**Leilani:** We need surroundings for our donor–acceptor molecule. After the donor absorbs light, the electron must cross at $10^{10}\ \mathrm{s^{-1}}$ or faster, and the return to the ground state must stay below $10^{6}\ \mathrm{s^{-1}}$. I don't think any choice gives both. Raising the bath reorganization energy $\lambda$, the energy cost of rearranging the surroundings, speeds up both steps.

**Emeka:** I think one choice can serve both. What model are you using?

**Leilani:** A weak-coupling rate at 300 K: slow classical surroundings plus one fast vibration with a quantum of 0.18 eV. Both steps get the same electronic coupling, 1 meV. The parameters are round numbers, not those of a real compound. Changing solvent shifts the charge-separated state's energy, so we'll retune the acceptor to keep the driving force (free energy released) at 0.40 eV for separation and 1.50 eV for recombination.

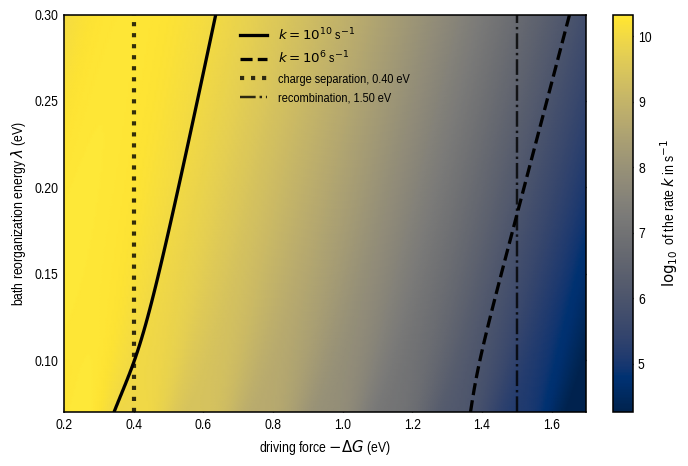

**Emeka:** Then compare the heights of two crossings. Climb the dotted line until it meets the solid contour, at about $\lambda=0.10$ eV. Above that point, separation is fast enough. Now climb the dash-dotted line to the dashed contour. Below *that* point, recombination is slow enough.

**Leilani:** And the second crossing is higher than the first. So there is a window between them.

**Emeka:** Yes. You're right that both rates rise with $\lambda$, but the two limits are reached at different heights. If the crossings came in the opposite order, you'd be right about the conclusion too.

**Leilani:** Why do both rates rise? I'd have expected a larger reorganization energy to hold the electron back.

**Emeka:** Here both steps release more energy than the surroundings readily absorb. A larger $\lambda$ lets them take more, leaving less for the fast vibration. It also widens the thermal fluctuations that bring the two states into resonance.

**Leilani:** So where in the window do we aim? The middle?

**Emeka:** Lower. I'd take 0.12 eV: a little above the separation limit, with recombination kept well down. Let's check the margin. Follow that height across the map. The solid contour is near 0.44 eV and the dashed one near 1.42 eV.

**Leilani:** That's four powers of ten in 0.98 eV, so about 4.1 per eV on average. Our recombination line is another 0.08 eV to the right, which gives

$$0.08\times4.1\approx0.33,\qquad 10^{0.33}\approx2.$$

So recombination is about half the permitted rate.

**Emeka:** Or less, because the fall gets steeper towards the right. The average underestimates it.

**Leilani:** Then I'll look for solvents with $\lambda$ near 0.12 eV and retune the acceptor in each, keeping separation's driving force below 0.44 eV. What if the two steps turn out to have different couplings?

**Emeka:** Each rate scales with its coupling squared. Halve the coupling for recombination and that rate drops fourfold, so the upper limit moves up. Halve it for separation and even the brightest yellow, about $2\times10^{10}\ \mathrm{s^{-1}}$, drops below our target. Measure that coupling before ordering the solvent.